# Oxide capacitance from a C–V curve that does not saturate in accumulation

## Result

Conventions: $V$ is the gate voltage relative to the n-Si substrate, $Q=qN>0$ the magnitude of the accumulated electron charge per area, $\psi$ the surface potential (positive in accumulation, its constant part absorbed in $V_0$), and $C=dQ/dV$ the capacitance per area. Premises: a metal gate, fixed oxide charge, and no interface traps, leakage or series resistance. Then

$$V=V_0+\psi+\frac{Q}{C_{ox}},\qquad \frac1C=\frac1{C_{ox}}+\frac{d\psi}{dQ}.$$

For quantised accumulation with $\psi=aQ^{2/3}$,

$$\boxed{\frac1C=\frac1{C_{ox}}+s\,D^{1/4}},\qquad D=\left|\frac{d(1/C^2)}{dV}\right|,\quad s=\sqrt{\tfrac23}\,a^{3/4}.$$

A plot of $1/C$ against $D^{1/4}$ is a straight line with intercept $1/C_{ox}$.

For Boltzmann accumulation the line is instead

$$y\equiv\sqrt{\frac{1}{C}\frac{dC}{dV}}=\sqrt{\frac{q}{2kT}}\left(1-\frac{C}{C_{ox}}\right).$$

## Setting

A HfO₂ stack on n-Si has an EOT of 1 nm at 300 K. EOT means $\kappa\varepsilon_0/C_{ox}$ with an assumed reference permittivity $\kappa=$ 3.9, so $C_{ox}=$ 0.0345 F/m². The readings below are generated by the quantised model derived further on, with an assumed electron mass normal to the surface of 0.9 $m_e$ and assumed densities $N$ of 10¹³ and 5 × 10¹² cm⁻². The silicon permittivity is $\kappa_s=$ 11.7 (compiled value, Ioffe Institute, 300 K).

## Wrong attempt

**This attempt is wrong.** "In accumulation $Q\propto e^{q\psi/2kT}$, so $d\psi/dQ=2kT/(qQ)$ and $y$ is linear in $C$. At the higher density $C=$ 0.0267 F/m² and $y=$ 0.355 V$^{-1/2}$. The tangent to the measured $y(C)$ there meets the axis $C=0$ at $y_0=$ 3.14 V$^{-1/2}$. It cuts the $C$ axis at

$$C^*=\frac{C\,y_0}{y_0-y}=\text{0.0301 F/m²},$$

so the EOT is 1.15 nm."

## Symptom

The Boltzmann line must meet $C=0$ at $\sqrt{q/2kT}=$ 4.40 V$^{-1/2}$. The tangent does not. Its ordinate corresponds to a temperature $T^*=q/(2ky_0^2)$ that exceeds the sample temperature and changes with bias, as does the extracted EOT:

| $N$ (cm⁻²) | $C$ (F/m²) | $D$ (m⁴ F⁻² V⁻¹) | $T^*$ (K) | Tangent EOT (nm) |
|---|---|---|---|---|
| 5 × 10¹² | 0.0252 | 887 | 372 | 1.18 |
| 10¹³ | 0.0267 | 352 | 590 | 1.15 |

## Faulty line

The fault is $Q\propto e^{q\psi/2kT}$. With Boltzmann statistics and a surface density $n_s$ far above the bulk density, the first integral of Poisson's equation gives $Q^2=2\kappa_s\varepsilon_0kT\,n_s$. At the higher density this requires $n_s=$ 2.99 × 10²⁰ cm⁻³, above an assumed effective density of states $N_c=$ 3 × 10¹⁹ cm⁻³. Then $n_s=N_ce^{(E_F-E_c)/kT}$ puts $E_F$ above the band edge, which contradicts the non-degeneracy that the formula presupposes.

## Mended derivation

**Surface potential.** Take one subband, an infinite barrier at $z=0$, no field deep in the silicon, and the trial function $\zeta=\sqrt{b^3/2}\,z\,e^{-bz/2}$. Donor charge and exchange are left out. The kinetic energy per electron is $\hbar^2b^2/8m$. The field at depth $z$ is $(Q/\kappa_s\varepsilon_0)\,e^{-x}(1+x+x^2/2)$ with $x=bz$. Adding its energy gives, per electron,

$$w=\frac{\hbar^2b^2}{8m}+\frac{33q^2N}{32\kappa_s\varepsilon_0b},\qquad b^3=\frac{33mq^2N}{8\kappa_s\varepsilon_0\hbar^2}$$

at the minimum. The subband energy above the interface band edge is

$$E_0=\frac{d(Nw)}{dN}=\frac{5\hbar^2b^2}{8m}\propto N^{2/3}.$$

With $E_F-E_0$ held fixed, $q\psi$ follows $E_0$, hence $\psi=aQ^{2/3}$.

**Line.** Differentiation gives

$$\frac1C-\frac1{C_{ox}}=\frac{2a}{3}Q^{-1/3}.$$

Since $d/dV=C\,d/dQ$,

$$D=2\left|\frac{d(1/C)}{dQ}\right|=\frac{4a}{9}Q^{-4/3}.$$

Eliminating $Q$ yields the boxed line.

If $E_F-E_0$ instead rises linearly, adding $Q/C_q$ to $\psi$, then $D$ keeps its form and the intercept becomes $1/C_{ox}+1/C_q$.

**Extrapolation.** With $r=(D_2/D_1)^{1/4}$, where 1 marks the higher density and 2 the lower,

$$\frac1{C_{ox}}=\frac{r/C_1-1/C_2}{r-1},$$

and the table returns an EOT of 1.00 nm.

## Size of the error

In the quantised model $y^2=dC/dQ=C^2D/2$. The tangent to $y(C)$ then gives

$$\frac1{C^*}=\frac12\left(\frac1C+\frac1{C_{ox}}\right),\qquad y_0=\sqrt{\frac{2}{\psi}},\qquad kT^*=\frac{q\psi}{4}.$$

The slip therefore counts half of the semiconductor's series contribution as oxide:

$$\Delta\mathrm{EOT}=\frac{\kappa\varepsilon_0}{2}\left(\frac1C-\frac1{C_{ox}}\right)=\frac{\kappa\varepsilon_0\psi}{3Q}.$$

At the higher density $\psi=$ 0.203 V. The model's EOT comes out too large by 0.146 nm, or 14.6 %.

The quantised $y(C)$ flattens as it approaches $C_{ox}$, whereas its tangent at the higher density already reaches $y=0$ at $C^*=$ 0.0301 F/m². The model curve, this tangent and the two readings are plotted against $C$ for an EOT of 1 nm, an electron mass of 0.9 $m_e$, $\kappa=$ 3.9 and $\kappa_s=$ 11.7.

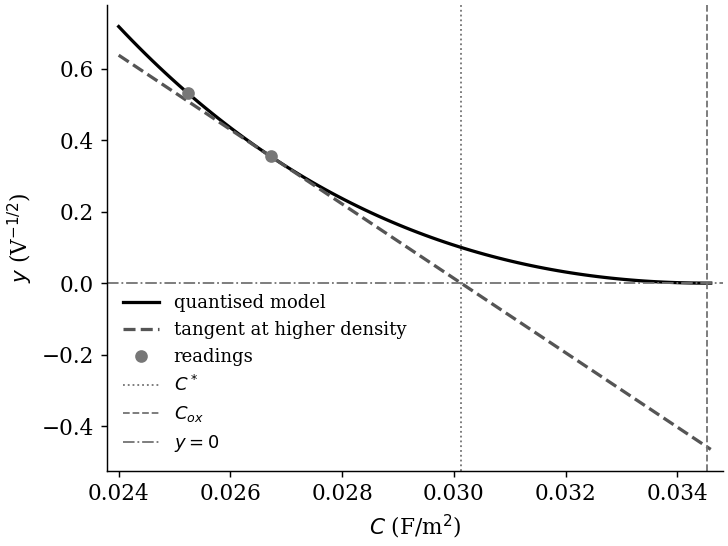

